When a solvent molecule $S$ is oxidized to $S^+$ in an electrolyte, dissolved anions can pair with the cation and make the oxidation easier. Let $K$ be the association constant and $c$ the concentration of anions that remain free. In an ideal dilute solution with equal total amounts of oxidized and neutral solvent, the oxidation potential drops by $(kT/e)\ln(1+Kc)$, because only a fraction $1/(1+Kc)$ of the oxidized molecules is unpaired. Three simpler formulas can stand in for this logarithm. Their absolute errors are drawn below for 298 K and an illustrative $K$, so at each concentration the lowest curve marks the best choice.

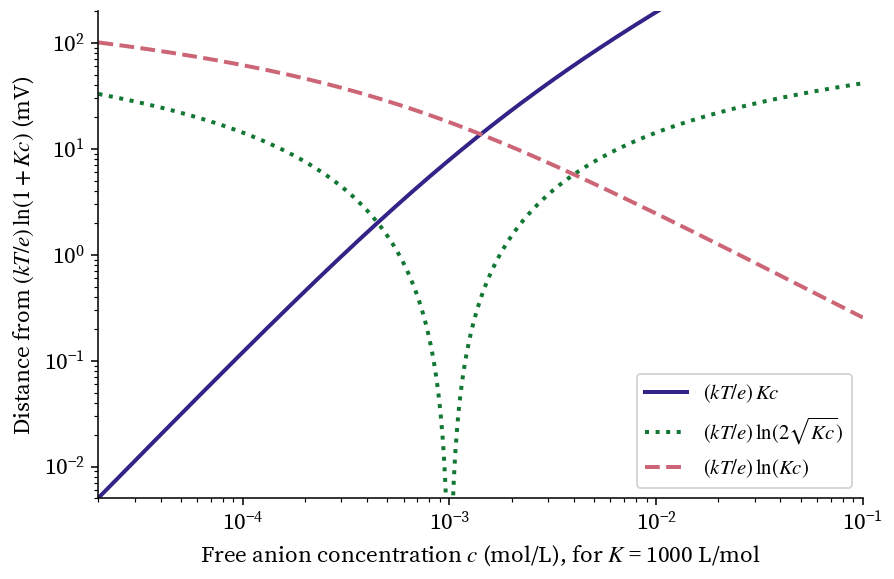

**Claim.** As $c$ rises, the lowest curve is first the solid one, then the dotted one, then the dashed one, with exactly two changeovers. The second lies at $Kc=4$.

**What each formula assumes.** Write $u=Kc$. The slope of the exact logarithm with respect to $\ln u$ is

$$p=\frac{d\ln(1+u)}{d\ln u}=\frac{u}{1+u},$$

which is the paired fraction of the oxidized molecules. The same derivative of the three substitutes shows what each puts in place of $p$:

- $u$ replaces $p$ by $u$, as if pairing never saturated;
- $\ln(2\sqrt u)$ replaces $p$ by $\tfrac12$;
- $\ln u$ replaces $p$ by $1$, complete pairing.

**The errors.** In units of $kT/e$, the distances from the exact result are

$$D_1=u-\ln(1+u),\qquad D_2=\ln\frac{1+u}{2\sqrt u},\qquad D_3=\ln\frac{1+u}{u}.$$

None is negative. For $D_2$ this follows from $1+u-2\sqrt u=(1-\sqrt u)^2\ge0$, with equality only at $u=1$. The first formula therefore overestimates the shift, while the other two never do.

**The second changeover.** Subtracting gives

$$D_3-D_2=\ln\frac{2}{\sqrt u}.$$

This is positive for $u<4$ and negative for $u>4$. The dotted curve thus beats the dashed one up to $u=4$, where the paired fraction is $4/5$, and loses to it beyond.

**The first changeover.** Differentiate the other difference with respect to $\ln u$:

$$\frac{d(D_1-D_2)}{d\ln u}=(u-p)-\left(p-\tfrac12\right)=\frac{u^2-\tfrac12u+\tfrac12}{1+u}.$$

The numerator has discriminant $\tfrac14-2<0$, so it is positive everywhere and $D_1-D_2$ always increases. It is negative for very small $u$, where $D_1\to0$ while $D_2$ grows without bound. At $u=1$ it is positive, since $D_2=0$ and $D_1=1-\ln2$. Hence the solid and dotted curves cross exactly once, at some $u_1<1$. Together with the changeover at $u=4$, this fixes the order of the three ranges. $\square$

**Testing the result.** With $K=1000$ L/mol, $u=4$ means $c=4\times10^{-3}$ mol/L. Follow the dotted curve to the right of its dip until it meets the dashed one: the crossing is there. Its predicted height is

$$25.69\ \text{mV}\times\ln\tfrac54=5.73\ \text{mV},$$

which also fits the vertical axis.

The algebra leaves $u_1$ as the root of

$$u+\ln(2\sqrt u)=2\ln(1+u),$$

so take it from the figure. Read the concentration where the solid and dotted curves cross, multiply by 1000 L/mol, and insert the result: the two sides should agree within your reading accuracy. Then convert the same reading into a paired fraction $u/(1+u)$. It lies closer to one half than the $4/5$ at the other changeover does.

To see why the middle formula gives way sooner on the dilute side, replace $u$ by $1/u$. This leaves $D_2$ unchanged, so the dotted curve is as high at $u=\tfrac14$ as at $u=4$, namely $\ln\tfrac54=0.223$ in units of $kT/e$. At $u=4$ the dashed curve has only just come down to that height. At $u=\tfrac14$ the solid curve is already far below it, at $\tfrac14-\ln\tfrac54=0.027$. The first changeover must therefore lie between $u=\tfrac14$ and $u=1$. The same symmetry offers another test: the dotted heights at $10^{-4}$ and $10^{-2}$ mol/L must be equal.

The outer branches can be checked by their slopes. For small $u$, $D_1\approx u^2/2$, whereas for large $u$, $D_3\approx1/u$. Towards the left edge the solid curve accordingly falls by nearly two decades per decade of concentration, while towards the right edge the dashed one falls by nearly one. The dip of the dotted curve marks a point where the approximation touches the exact curve from below, with the correct slope as well as the correct value.

**What the middle formula buys.** If the best of the three is always used, the error peaks locally at the two changeovers. The figure shows which peak is higher: the one at $u=4$, so the error never exceeds 5.73 mV. Without the middle formula, one would switch directly from solid to dashed where those two cross. Read that height, and the worst error is more than twice as large.

Since only the product $Kc$ enters, another association constant slides all three curves sideways without changing their shapes or the heights of their crossings. For $K=100$ L/mol, the change from the half-paired to the fully paired formula moves to $0.04$ mol/L, still with an error of 5.73 mV.